Electron drift and the phonon-lifetime bound on hot-electron power

STATEMENT

Let M longitudinal optical (LO) modes per area, all of energy ħω, exchange energy with channel electrons at temperature Te. Each mode relaxes towards the lattice temperature T_L ≤ Te with lifetime t_ph. If the electron distribution depends on energy alone, the steady power per area passed to the modes obeys

P ≤ P₀ = ħω M (N_e − N_L)/t_ph,

where N_e = n(ħω/kTe), N_L = n(ħω/kT_L), n(y) = 1/(e^y − 1), and k is Boltzmann's constant.

The assumption examined here is that the electrons have no drift. For a drift velocity v, with the in-plane wavevectors q of the modes filling the ring qa < q < qb uniformly, the bound becomes P ≤ P₀(1 + δ). To leading order in v,

δ₁ = (ħv/kTe)² (qa² + qb²) N_e(N_e + 1)(2N_e + 1) / [8(N_e − N_L)].

The correction is positive, so a drifting electron gas can exceed P₀. In the model channel below, at v = 10⁵ m/s, δ₁ is 18.9 % and the full δ is 24.7 %.

PREMISES AND CONVENTIONS

The electrons occupy one parabolic subband. One dispersionless mode couples to them at each in-plane wavevector q. Hence M = (qb² − qa²)/(4π), the ring's area divided by (2π)². The electrons follow a drifted Fermi–Dirac distribution,

f(k) = 1/{exp[(E(k) − ħk·v − μ)/kTe] + 1},

in which k inside f, E and the dot product is the electron wavevector, and μ absorbs the constant mv²/2, m being the effective mass. Te is thus the temperature in the frame moving with the electrons. The lattice is at rest, and P counts energy in its frame. Two conditions limit the drift:

ħ qb v < ħω and T_L(1 + ħ qb v/ħω) ≤ Te.

The first keeps every mode out of the range where drift amplifies it. The second keeps the occupation imposed by the electrons at or above N_L for every mode. The comparison with P₀ is made at fixed Te, M and t_ph.

WHERE THE ASSUMPTION ENTERS

Emission into mode q takes an electron from k to k − q and lowers its energy by ħω. Absorption reverses this step with the same squared matrix element. For each such pair of states the drifted distribution gives

f(k)[1 − f(k − q)] = e^(−y) f(k − q)[1 − f(k)],
y = (ħω − ħq·v)/kTe.

The exponent is the same for all pairs that couple to q. Let A be the sum of the absorption factors over these pairs, including the squared matrix element. With N_q phonons in the mode, the net emission rate is

A[e^(−y)(N_q + 1) − N_q] = G[n(y) − N_q], G = A(1 − e^(−y)).

The electrons therefore drive the mode towards n(y). Setting v = 0 turns n(y) into N_e for every mode, and this is where the assumption enters. With drift, modes travelling along v are driven to a higher occupation than modes travelling against it.

PROOF OF THE BOUND WITH DRIFT

In the steady state, net emission balances decay:

G[n(y) − N_q] = (N_q − N_L)/t_ph.

Solving for the excess occupation gives

N_q − N_L = [n(y) − N_L] G t_ph/(1 + G t_ph).

The first condition on the drift makes y positive, so G ≥ 0 and the last factor lies between 0 and 1. The second makes n(y) − N_L non-negative. Each mode passes the power ħω(N_q − N_L)/t_ph to the lattice, and summation over the modes yields

P ≤ ħω M [⟨n(y)⟩ − N_L]/t_ph,

where ⟨ ⟩ is the average over the ring. The right side is approached when G t_ph → ∞ for every mode, which is the full bottleneck limit. At v = 0 it equals P₀. Dividing by P₀ gives

δ = [⟨n(y)⟩ − N_e]/(N_e − N_L), for Te > T_L.

THE FIRST CORRECTION

Put x = ħω/kTe and s = ħqv/kTe, and let φ be the angle between q and v. Then y = x − s cos φ, and

n(x − s cos φ) = n(x) − s cos φ n′(x) + (s²/2) cos²φ n″(x) + …

The linear term vanishes on averaging over φ, while cos²φ averages to 1/2. Differentiation gives n′ = −n(n + 1) and n″ = n(n + 1)(2n + 1). The angular average therefore exceeds N_e by

(s²/4) N_e(N_e + 1)(2N_e + 1).

Over the ring, q² averages to (qa² + qb²)/2. Inserting this average and dividing by N_e − N_L gives δ₁.

THE FULL CORRECTION

For y > 0, n(y) is the sum of e^(−py) over p = 1, 2, 3, … The angular average of e^(ps cos φ) is the modified Bessel function I₀(ps). With a = ħ qa v/kTe and b = ħ qb v/kTe, integration over the ring gives

⟨n(y)⟩ = Σₚ 2e^(−px) [b I₁(pb) − a I₁(pa)] / [p(b² − a²)].

Every even derivative of n is positive, because it is a sum of positive terms p^(2j) e^(−py), with 2j the order of the derivative. Odd powers of s vanish on angular averaging. All terms beyond δ₁ are therefore positive, and δ > δ₁ for v > 0.

SIZE IN A MODEL AlN/GaN CHANNEL

The lattice is at 400 K. The remaining inputs are assumed parameters of a model channel: Te = 1500 K, ħω = 90 meV, t_ph = 0.3 ps, qa = 0.3 nm⁻¹, qb = 0.9 nm⁻¹, and the drift velocities listed below. They give M = 5.73 × 10¹² cm⁻², N_e = 0.994, N_L = 0.0793 and P₀ = 2.52 × 10⁵ W/cm². Both conditions on the drift hold at the largest velocity listed.

Drift velocity | leading δ₁ | full δ
2.5 × 10⁴ m/s | 1.18 % | 1.20 %
5 × 10⁴ m/s | 4.72 % | 5.00 %
10⁵ m/s | 18.9 % | 24.7 %

At the largest velocity the bound rises from P₀ to 3.14 × 10⁵ W/cm². The cause is visible at the root-mean-square wavevector of the ring. There the electrons drive a mode along v towards an occupation of 2.35 and a mode against v towards 0.548. The mean of these two numbers is 1.45, above N_e, because n is convex.

Up to what drift velocity does the leading term δ₁ stand in for the full δ? Both are plotted against v, with T_L = 400 K, Te = 1500 K, ħω = 90 meV, qa = 0.3 nm⁻¹ and qb = 0.9 nm⁻¹ held fixed. The curves nearly coincide up to about 5 × 10⁴ m/s, and beyond that the full δ rises increasingly above δ₁.

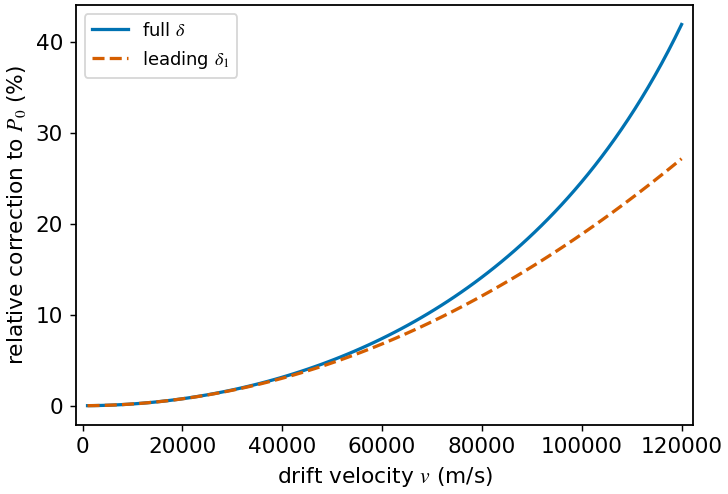

CONSEQUENCES

1. Drift makes P exceed P₀ once the coupling is strong enough. If G t_ph ≥ g for every mode, then P ≥ P₀(1 + δ)g/(1 + g), which is greater than P₀ when g > 1/δ. For the largest velocity in the model this threshold is g = 4.06.

2. Suppose a lifetime is inferred from P in the full bottleneck limit by the driftless formula, with Te, T_L, M and ħω known. The inferred value is t_ph/(1 + δ), which is too short. At the largest velocity the model's lifetime of 0.3 ps would be read as 0.241 ps.

3. The relative correction δ contains neither t_ph nor the coupling strength. A change in t_ph at fixed Te, T_L, v, ħω, qa and qb rescales P₀ and the drift-corrected bound by the same factor.